\section*{Tunnelling doublet with asymmetry: parameters from Stark data}

Two localised states that are coupled by tunnelling and differ in energy form a doublet whose splitting contains both the tunnelling splitting $\Delta$ and the bias $\varepsilon$. One line position does not separate the two. An electric field shifts the bias, and the line positions at three fields then determine $\Delta$, the bias at zero field and the dipole moment of a localised state, each with an error that follows from the errors of the readings.

\subsection*{Model and conventions}

The system is a model of the umbrella inversion of NH$_3$ in its vibrational ground state. The results rest on four premises.

\begin{enumerate}
\item The state space is spanned by two real, orthonormal wavefunctions $|L\rangle$ and $|R\rangle$, localised on the two sides of the barrier and exchanged by reversal of the inversion coordinate. Other states, rotation and relaxation are left out.
\item Tunnelling couples the two states by the matrix element $-\Delta/2$, with $\Delta>0$.
\item The molecular axis is held parallel to a static electric field $F$. The dipole component $\hat\mu$ along this axis is a real, odd function of the inversion coordinate, and $\langle R|\hat\mu|R\rangle=\mu_0>0$. The field adds $-\hat\mu F$ to the Hamiltonian.
\item The surroundings raise $|L\rangle$ above $|R\rangle$ by a static bias $\varepsilon_0$ of either sign. The parameters $\Delta$, $\varepsilon_0$ and $\mu_0$ do not depend on $F$.
\end{enumerate}

Because $\hat\mu$ is odd, $\langle L|\hat\mu|L\rangle=-\mu_0$ and $\langle L|\hat\mu|R\rangle=-\langle R|\hat\mu|L\rangle$. For real functions the last two elements are also equal, so they vanish. In the basis $(L,R)$, with the energy zero midway between the two states,
\begin{equation}\label{eq:H}
H=\frac12\begin{pmatrix}\varepsilon&-\Delta\\-\Delta&-\varepsilon\end{pmatrix},\qquad
\hat\mu=\mu_0\begin{pmatrix}-1&0\\0&1\end{pmatrix},\qquad
\varepsilon=\varepsilon_0+2\mu_0F .
\end{equation}
Numerical energies are quoted as wavenumbers, that is, divided by $hc$, and dipole moments in debye (D). The line strength $S$ is the square of the transition dipole between the two levels. A number after $\pm$ is one standard deviation.

\subsection*{The problem}

The following readings are made for the exercise and rounded as data are. The parameters inferred from them belong to the model and are not measured properties of ammonia. The splitting of the doublet is read at the field settings $-F_1$, $0$, $F_1$ and $2F_1$.

\begin{center}
\begin{tabular}{ccc}
\hline
Setting (kV/cm) & Symbol & Splitting (cm$^{-1}$)\\
\hline
$-20$ & $E_-$ & 1.015\\
$0$ & $E_0$ & 0.864\\
$20$ & $E_+$ & 1.553\\
$40$ & $E_{\mathrm c}$ & 2.457\\
\hline
\end{tabular}
\end{center}

Each splitting has an error of standard deviation $\sigma=0.002$ cm$^{-1}$. At the setting $F$ the true field is $(1+\kappa)F+F_{\mathrm{off}}$, where the scale error $\kappa$ and the offset $F_{\mathrm{off}}$ are common to all readings and have the standard deviations $\sigma_\kappa=0.5\,\%$ and $\sigma_{\mathrm{off}}=0.05$ kV/cm. A further reading is the ratio of line strengths $S(F_1)/S(0)=0.32\pm0.02$. All errors are taken to be independent and of zero mean.

Wanted are $\Delta$, $\varepsilon_0$ and $\mu_0$ from the first three splittings, the time of transfer from $L$ to $R$, and the transition dipole, with their errors. The fourth splitting and the strength ratio are kept as tests of the model.

\subsection*{Statements}

\paragraph{1. The doublet.} The levels of $H$ lie at $\pm E/2$. The splitting $E$ and the mixing angle $\theta$, with $0<\theta<\pi/2$, are given by
\begin{equation}\label{eq:E}
E=\sqrt{\varepsilon^2+\Delta^2},\qquad \cos2\theta=\frac{\varepsilon}{E},\qquad \sin2\theta=\frac{\Delta}{E},
\end{equation}
so that $\tan2\theta=\Delta/\varepsilon$ for $\varepsilon\ne0$ and $\theta=\pi/4$ for $\varepsilon=0$. The lower and upper states are
\begin{equation}\label{eq:states}
|g\rangle=\sin\theta\,|L\rangle+\cos\theta\,|R\rangle,\qquad
|e\rangle=-\cos\theta\,|L\rangle+\sin\theta\,|R\rangle .
\end{equation}
The transition dipole and the permanent dipoles are
\begin{equation}\label{eq:mu}
\mu_{ge}=\frac{\mu_0\Delta}{\sqrt{\varepsilon^2+\Delta^2}},\qquad
\mu_{gg}=-\mu_{ee}=\frac{\mu_0\varepsilon}{\sqrt{\varepsilon^2+\Delta^2}} .
\end{equation}
For $|\varepsilon|\gg\Delta$ the transition dipole is quenched as $\mu_0\Delta/|\varepsilon|$. A molecule prepared in $|L\rangle$ at $t=0$ is found in $|R\rangle$ with the probability
\begin{equation}\label{eq:P}
P(t)=\frac{\Delta^2}{E^2}\,\sin^2\frac{\pi Et}{h}.
\end{equation}
For $\varepsilon=0$ the transfer is complete for the first time at $t_{LR}=h/(2\Delta)$.

\paragraph{2. Inversion.} Let $s=2\mu_0F_1$ be the change of bias produced by the field $F_1>0$. Three positive numbers $E_-$, $E_0$, $E_+$ are the splittings at $-F_1$, $0$, $F_1$ of a model with $\Delta>0$ and $\mu_0>0$ if and only if
\begin{equation}\label{eq:cond}
|E_+-E_-|<2E_0<E_++E_- .
\end{equation}
The parameters are then unique:
\begin{equation}\label{eq:inv}
s=\sqrt{\frac{E_+^2+E_-^2}{2}-E_0^2},\qquad
\varepsilon_0=\frac{E_+^2-E_-^2}{4s},\qquad
\Delta=\sqrt{E_0^2-\varepsilon_0^2},
\end{equation}
and $\mu_0=s/(2F_1)$. With $r=\varepsilon_0/s$, the bias vanishes at the setting $F_*=-rF_1$.

\paragraph{3. Errors.} To first order in the errors of the splittings, $(\delta\Delta,\delta\varepsilon_0,\delta s)^{\mathsf T}=J\,(\delta E_-,\delta E_0,\delta E_+)^{\mathsf T}$ with
\begin{equation}\label{eq:J}
J=\begin{pmatrix}
\dfrac{r(r+1)E_-}{2\Delta}&\dfrac{(1-r^2)E_0}{\Delta}&\dfrac{r(r-1)E_+}{2\Delta}\\[2ex]
-\dfrac{(1+r)E_-}{2s}&\dfrac{rE_0}{s}&\dfrac{(1-r)E_+}{2s}\\[2ex]
\dfrac{E_-}{2s}&-\dfrac{E_0}{s}&\dfrac{E_+}{2s}
\end{pmatrix}.
\end{equation}
These errors give $(\Delta,\varepsilon_0,s)$ the covariance matrix $V=\sigma^2JJ^{\mathsf T}$. Field errors with $\kappa>-1$ leave the inferred $\Delta$ unchanged; they replace $\varepsilon_0$ by $\varepsilon_0+2\mu_0F_{\mathrm{off}}$ and $\mu_0$ by $(1+\kappa)\mu_0$. The total variances are, to first order,
\begin{equation}\label{eq:var}
\sigma_\Delta^2=V_{\Delta\Delta},\qquad
\sigma_\varepsilon^2=V_{\varepsilon\varepsilon}+4\mu_0^2\sigma_{\mathrm{off}}^2,\qquad
\frac{\sigma_\mu^2}{\mu_0^2}=\frac{V_{ss}}{s^2}+\sigma_\kappa^2 .
\end{equation}

\paragraph{4. Tests.} For all values of the parameters and of the two field errors, the model requires
\begin{equation}\label{eq:tests}
E_{\mathrm c}^2=E_-^2-3E_0^2+3E_+^2,\qquad
\frac{S(F_1)}{S(0)}=\frac{E_0^2}{E_+^2}.
\end{equation}
The strength ratio is thus fixed by the splittings and supplies no independent equation for the parameters.

\paragraph{5. Choice of the field.} The factor $G=\sigma_\Delta/\sigma$ equals $1$ when $|r|=1$. For fixed $\Delta$ and $\varepsilon_0\ne0$ its limiting forms are
\begin{equation}\label{eq:Glim}
G\sim\sqrt{\frac32}\,\frac{E_0}{\Delta}\,\frac{\varepsilon_0^2}{s^2}\quad(s\to0),\qquad
G\to\sqrt{1+\frac{3\varepsilon_0^2}{2\Delta^2}}\quad(s\to\infty).
\end{equation}

\subsection*{Solution for the given readings}

\paragraph{Parameters.} The three members of \eqref{eq:cond} are 0.538, 1.728 and 2.568 cm$^{-1}$, so a solution exists. Equation \eqref{eq:inv} gives $s=0.9872$ cm$^{-1}$ and $r=0.3544$, and \eqref{eq:J} becomes
\begin{equation}
J=\begin{pmatrix}
0.308&0.956&-0.225\\
-0.696&0.310&0.508\\
0.514&-0.875&0.787
\end{pmatrix}.
\end{equation}
With the variances \eqref{eq:var}, the parameters of the model are
\begin{equation}
\begin{aligned}
\Delta&=(0.7900\pm0.0021)\ \mathrm{cm}^{-1},\\
\varepsilon_0&=(0.3499\pm0.0031)\ \mathrm{cm}^{-1},\\
\mu_0&=(1.470\pm0.008)\ \mathrm{D}.
\end{aligned}
\end{equation}
The error of $\varepsilon_0$ combines 0.0018 cm$^{-1}$ from the splittings with 0.0025 cm$^{-1}$ from the offset. The relative error of $\mu_0$ combines $0.26\,\%$ from the splittings with $0.5\,\%$ from the field scale. In both cases the field contributes the larger part, whereas it contributes nothing to the error of $\Delta$. Identifying the zero-field splitting with $\Delta$ would overestimate $\Delta$ by 0.074 cm$^{-1}$, which is 36 times $\sigma_\Delta$.

\paragraph{Transfer time.} From $r=\varepsilon_0/s$ follows $\delta r=(\delta\varepsilon_0-r\,\delta s)/s$, and hence
\begin{equation}
\sigma_r^2=\frac{V_{\varepsilon\varepsilon}-2rV_{\varepsilon s}+r^2V_{ss}}{s^2}.
\end{equation}
The setting that makes the doublet symmetric is therefore $F_*=(-7.089\pm0.045)$ kV/cm. At this setting the transfer time has the same relative error as $\Delta$, because $\delta t_{LR}/t_{LR}=-\delta\Delta/\Delta$:
\begin{equation}
t_{LR}=\frac{h}{2\Delta}=(21.11\pm0.06)\ \mathrm{ps}.
\end{equation}
At the setting $0$ the first maximum of \eqref{eq:P} comes earlier, at $h/(2E_0)=19.3$ ps, and the transfer is incomplete.

\paragraph{Transition dipole.} At the setting $0$ the inferred transition dipole is $\mu_{ge}=s\Delta/(2F_1E_0)$. Its factors come from the same readings and are correlated; the correlation coefficient of $\Delta$ and $s$ is $V_{\Delta s}/\sqrt{V_{\Delta\Delta}V_{ss}}=-0.65$. The error is therefore expressed through the independent errors before squaring:
\begin{equation}
\frac{\delta\mu_{ge}}{\mu_{ge}}=\frac{\delta s}{s}+\frac{\delta\Delta}{\Delta}-\frac{\delta E_0}{E_0}+\kappa
=k_-\delta E_-+k_0\,\delta E_0+k_+\delta E_++\kappa .
\end{equation}
The first and third rows of $J$ give $k_-=0.911$ cm, $k_0=-0.833$ cm and $k_+=0.512$ cm. The relative variance is $\sigma^2(k_-^2+k_0^2+k_+^2)+\sigma_\kappa^2$, so that $\mu_{ge}=(1.344\pm0.008)$ D.

With the inferred parameters, \eqref{eq:E}, \eqref{eq:mu} and \eqref{eq:P} give the following values, where $P_{\max}=\Delta^2/E^2$ is the largest transfer probability and also equals $S/\mu_0^2$.

\begin{center}
\begin{tabular}{ccccc}
\hline
Setting & $\varepsilon$ (cm$^{-1}$) & $\theta$ (degrees) & $\mu_{ge}/\mu_0$ & $P_{\max}$\\
\hline
$-F_1$ & $-0.637$ & 64.4 & 0.778 & 0.606\\
$F_*$ & $0$ & 45.0 & 1 & 1\\
$0$ & $0.350$ & 33.1 & 0.914 & 0.836\\
$F_1$ & $1.337$ & 15.3 & 0.509 & 0.259\\
$2F_1$ & $2.324$ & 9.4 & 0.322 & 0.104\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:mu} the transition dipole falls to $\mu_0/n$ at $|\varepsilon|=\Delta\sqrt{n^2-1}$. For $n=10$ and positive bias this requires a field of 152 kV/cm in the model.

\paragraph{Tests.} The first relation \eqref{eq:tests} predicts $E_{\mathrm c}=2.4548$ cm$^{-1}$. Its differential gives the prediction the standard deviation $\sigma\sqrt{E_-^2+9E_0^2+9E_+^2}/E_{\mathrm c}=0.0044$ cm$^{-1}$. The second relation predicts the strength ratio 0.3095, with the relative standard deviation $2\sigma\sqrt{E_0^{-2}+E_+^{-2}}=0.53\,\%$. For each test the variances of reading and prediction add. The two readings differ from the predictions by 0.45 and 0.52 combined standard deviations, so both agree with the model within one standard deviation.

The field setting $F$ is varied in the figure, which shows the splitting \eqref{eq:E} for the inferred $\Delta=0.7900$ cm$^{-1}$, $\varepsilon_0=0.3499$ cm$^{-1}$ and $\mu_0=1.470$ D. The curve passes through the first three readings by construction, whereas its agreement with $E_{\mathrm c}$ tests the model. Its minimum $\Delta$ lies at $F_*=-7.089$ kV/cm rather than at zero field, and far from this setting it approaches $|\varepsilon|$, the splitting without tunnelling.

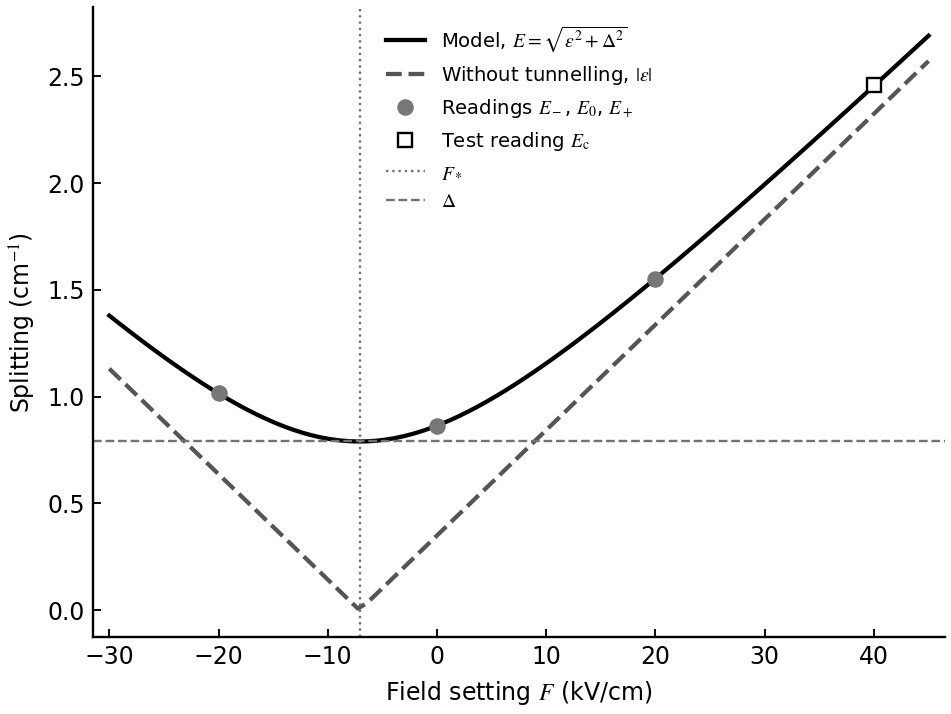

\paragraph{Other fields.} The given settings have $G=1.03$. For the same model, $F_1=5$ kV/cm would give $G=2.08$ and $F_1=2$ kV/cm would give $G=16.1$. In these two cases $|r|>1$: the minimum of the splitting lies outside the range of the settings and is reached by extrapolation. Raising $F_1$ without bound leads to $G=1.14$, which is no improvement on the given settings.

\subsection*{Proofs}

\paragraph{Statement 1.} Multiplication gives $H^2=(E/2)^2\,\mathbf 1$, and $H$ has zero trace, so its eigenvalues are $\pm E/2$. With the angle of \eqref{eq:E},
\begin{equation}
H=\frac E2\begin{pmatrix}\cos2\theta&-\sin2\theta\\-\sin2\theta&-\cos2\theta\end{pmatrix}.
\end{equation}
The addition theorems then give $H|g\rangle=-(E/2)|g\rangle$ and $H|e\rangle=(E/2)|e\rangle$ for the states \eqref{eq:states}. With $\hat\mu$ from \eqref{eq:H},
\begin{equation}
\mu_{ge}=2\mu_0\sin\theta\cos\theta=\mu_0\sin2\theta,\qquad
\mu_{gg}=-\mu_{ee}=\mu_0\cos2\theta,
\end{equation}
which is \eqref{eq:mu}. The ratio of $\mu_{ge}$ to $\mu_0\Delta/|\varepsilon|$ is $|\varepsilon|/E$ and tends to $1$ as $|\varepsilon|/\Delta\to\infty$. In that limit $\theta$ tends to $0$ or $\pi/2$, and the eigenstates become the localised states, between which $\hat\mu$ has no matrix element. Since $\mu_{ge}^2+\mu_{gg}^2=\mu_0^2$, the strength lost by the line reappears as the square of the permanent dipole.

Because $H^2$ is a multiple of the unit matrix, the even and odd terms of the exponential series sum separately:
\begin{equation}
e^{-iHt/\hbar}=\mathbf 1\cos\frac{Et}{2\hbar}-i\,\frac{2H}{E}\sin\frac{Et}{2\hbar}.
\end{equation}
The element between $\langle R|$ and $|L\rangle$ is $i(\Delta/E)\sin(Et/2\hbar)$, and its squared modulus is \eqref{eq:P}. The first maximum lies at $t=h/(2E)$ and has the height $\Delta^2/E^2$. For $\varepsilon=0$ these are $h/(2\Delta)$ and $1$.

\paragraph{Statement 2.} In terms of $x=F/F_1$ the squared splitting is the parabola
\begin{equation}\label{eq:Y}
Y(x)=\Delta^2+(\varepsilon_0+sx)^2,
\end{equation}
whose minimum $\Delta^2$ lies at $x=-r$. Its values at $x=-1,0,1$ satisfy
\begin{equation}
E_+^2+E_-^2-2E_0^2=2s^2,\qquad E_+^2-E_-^2=4\varepsilon_0s,\qquad E_0^2=\Delta^2+\varepsilon_0^2 .
\end{equation}
With $s>0$ and $\Delta>0$ these equations are solved in turn, and uniquely, by \eqref{eq:inv}. Eliminating $\varepsilon_0$ and factorising gives
\begin{equation}\label{eq:fac}
\begin{aligned}
16s^2\Delta^2&=16s^2E_0^2-(E_+^2-E_-^2)^2\\
&=\bigl[(E_++E_-)^2-4E_0^2\bigr]\bigl[4E_0^2-(E_+-E_-)^2\bigr].
\end{aligned}
\end{equation}
The two brackets have the positive sum $4E_+E_-$. If the model holds, their product is positive as well, so both are positive, which is \eqref{eq:cond}. Conversely, \eqref{eq:cond} implies $(E_+^2+E_-^2)/2\ge(E_++E_-)^2/4>E_0^2$. Then $s$ is real and positive, and \eqref{eq:fac} gives $\Delta^2>0$.

\paragraph{Statement 3.} A parabola is fixed by three values, and Lagrange's interpolation formula reads
\begin{equation}\label{eq:Lag}
Y(x)=\frac{x(x-1)}{2}E_-^2+(1-x^2)E_0^2+\frac{x(x+1)}{2}E_+^2 .
\end{equation}
Equating the first-order variations of \eqref{eq:Y} and \eqref{eq:Lag} at fixed $x$ and dividing by $2$ gives
\begin{equation}\label{eq:vary}
\begin{aligned}
&\Delta\,\delta\Delta+(\varepsilon_0+sx)(\delta\varepsilon_0+x\,\delta s)\\
&\quad=\frac{x(x-1)}{2}E_-\delta E_-+(1-x^2)E_0\,\delta E_0+\frac{x(x+1)}{2}E_+\delta E_+ .
\end{aligned}
\end{equation}
At $x=-r$ the second term on the left vanishes, and the first row of $J$ remains. The coefficients of $x^2$ and of $x$ in \eqref{eq:vary} give
\begin{equation}
\begin{aligned}
2s\,\delta s&=E_-\delta E_--2E_0\,\delta E_0+E_+\delta E_+,\\
2s\,(\delta\varepsilon_0+r\,\delta s)&=E_+\delta E_+-E_-\delta E_- .
\end{aligned}
\end{equation}
The first of these is the third row of $J$, and inserting it into the second yields the second row. The errors of the splittings have the covariance matrix $\sigma^2\mathbf 1$, which the linear map $J$ turns into $\sigma^2JJ^{\mathsf T}$.

With the field errors, the bias at the setting $F$ is
\begin{equation}\label{eq:aff}
\varepsilon=(\varepsilon_0+2\mu_0F_{\mathrm{off}})+2(1+\kappa)\mu_0F .
\end{equation}
This has the form of the bias in \eqref{eq:H}, with the two replacements stated and with the same $\Delta$. By the uniqueness in Statement 2, the inversion returns these replaced parameters. The inferred $F_*$ remains the setting at which the true bias vanishes. The field errors are independent of the errors of the splittings, so the variances add, which gives \eqref{eq:var}.

\paragraph{Statement 4.} By \eqref{eq:aff} the squared splitting is a parabola in the setting whatever the two field errors are. Equation \eqref{eq:Lag} at $x=2$ is then the first relation \eqref{eq:tests}. By \eqref{eq:mu} the product $SE^2=\mu_0^2\Delta^2$ does not depend on the field, which gives the second.

\paragraph{Statement 5.} The first row of $J$ gives
\begin{equation}\label{eq:G}
G^2=\frac{1}{\Delta^2}\left[\frac{r^2(r+1)^2}{4}E_-^2+(1-r^2)^2E_0^2+\frac{r^2(r-1)^2}{4}E_+^2\right].
\end{equation}
For $r=1$ the bracket reduces to $E_-^2$ and for $r=-1$ to $E_+^2$. In either case that reading is taken at zero bias and equals $\Delta$, so $G=1$. As $s\to0$, $|r|$ grows without bound and all three splittings tend to $E_0$; the bracket behaves as $(\tfrac14+1+\tfrac14)r^4E_0^2$, which is the first form in \eqref{eq:Glim}. As $s\to\infty$, $r\to0$ and $r^2E_\pm^2\to\varepsilon_0^2$. The bracket then tends to $E_0^2+\varepsilon_0^2/2=\Delta^2+3\varepsilon_0^2/2$, which is the second form.